# Two shortcuts for trapped diffusion

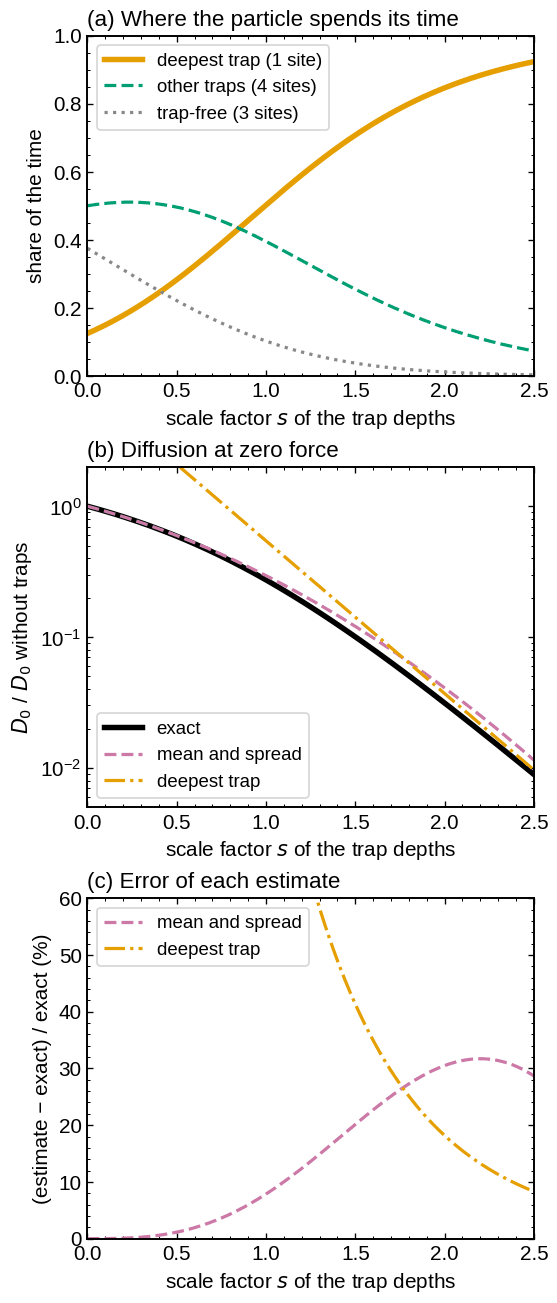

A model particle hops on a ring of eight sites at 380 K; $s$ multiplies every trap depth $\varepsilon$. At zero force, the exact diffusion ratio is $1/\langle e^{s\varepsilon/k_BT}\rangle$, averaged over the sites.

## Choosing an estimate

**(c), where the curves cross.** Read $s$ here. To the left, the mean and spread of the depths serve better; to the right, the deepest trap plus the number of sites does.

**(c), pink curve, $s=0.5$ to $1$.** The error grows roughly sevenfold, near the $2^3=8$ expected from the first neglected term, the skewness of the depths. If you know every depth, use the exact average.

## Checking its validity

**(a), orange curve at $s=1.5$.** Call its height $p$. The deepest-trap estimate keeps one term of the average, so its relative error is $(1-p)/p$. Work it out, then check the orange curve in (c): occupancy alone tells you the error in diffusion.

**(c), pink maximum.** Here the pink and black curves in (b) have equal slopes. Beyond it, the pink keeps steepening, while the black approaches the constant slope set by the deepest trap. The falling error is the start of a crossing, not a return to validity.

The run behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
